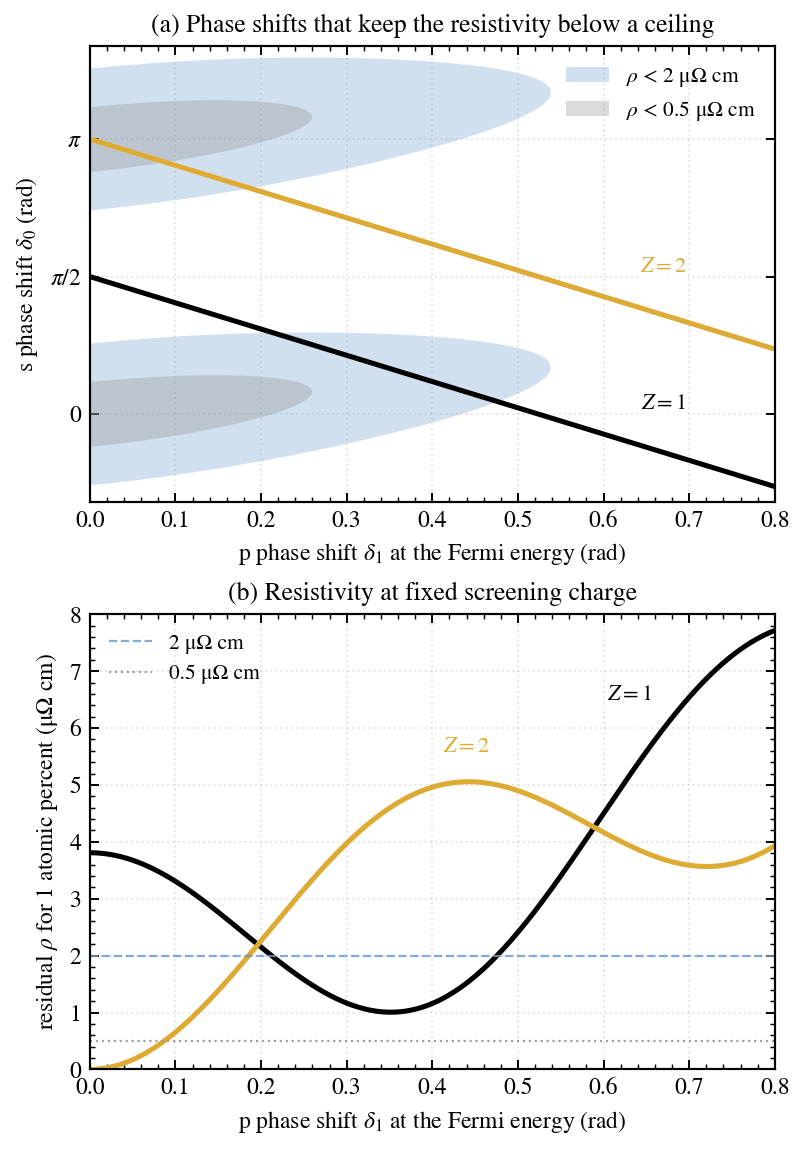

You want an impurity that gathers one screening electron ($Z=1$) and adds less than 2 μΩ cm at 1 atomic percent. You picked the point where the black line in (a) crosses $\delta_0=0$, because s scattering vanishes there. It does, but p scattering doesn't: at that crossing the line has already left the blue patch.

You can check the cost. With only s and p waves scattering,

$$\rho=\rho_u\left[\sin^2(\delta_0-\delta_1)+2\sin^2\delta_1\right],\qquad \rho_u=3.81\ \text{μΩ cm}.$$

Fixing the charge at one electron requires $\delta_0=\pi/2-3\delta_1$, so your point has $\delta_1=\pi/6$. The bracket is $3/4$ and $\rho\approx2.9$ μΩ cm, over your ceiling.

A nonzero s phase actually helps. Resistivity gives most weight to backward scattering, and there s and p waves with similar phases partly cancel. That is why the patches in (a) tilt upward. The first term vanishes at $\delta_0=\delta_1$, which the black line reaches at $\delta_1=\pi/8\approx0.39$. The second term still favours a smaller p phase, so the best point lies a little to the left of that.

**What to choose:** take $\delta_1$ at the bottom of the black curve in (b), then get $\delta_0$ from the black line directly above it in (a). The dashed line shows your safety margin: $\delta_1$ can miss by 0.1 rad either way, with $\delta_0$ adjusting to keep the charge fixed, and you stay below 2 μΩ cm.

If your ceiling drops to 0.5 μΩ cm, look for the black line in the grey patches. It never enters one over the range drawn, so shifting charge between s and p waves won't get you there. If $Z=2$ is acceptable, keep $\delta_1$ close to zero, on the yellow curve's first stretch below the dotted line. If you need $Z=1$, look for an impurity that scatters d waves too: equal s, p and d phases of $\pi/18$ would give about 0.34 μΩ cm.

These are target phases for a spherical impurity in a free-electron metal (Fermi energy 7 eV, one conduction electron per atom). They don't yet name an element: band structure and lattice distortion are left out, and a real solute sets its own phases.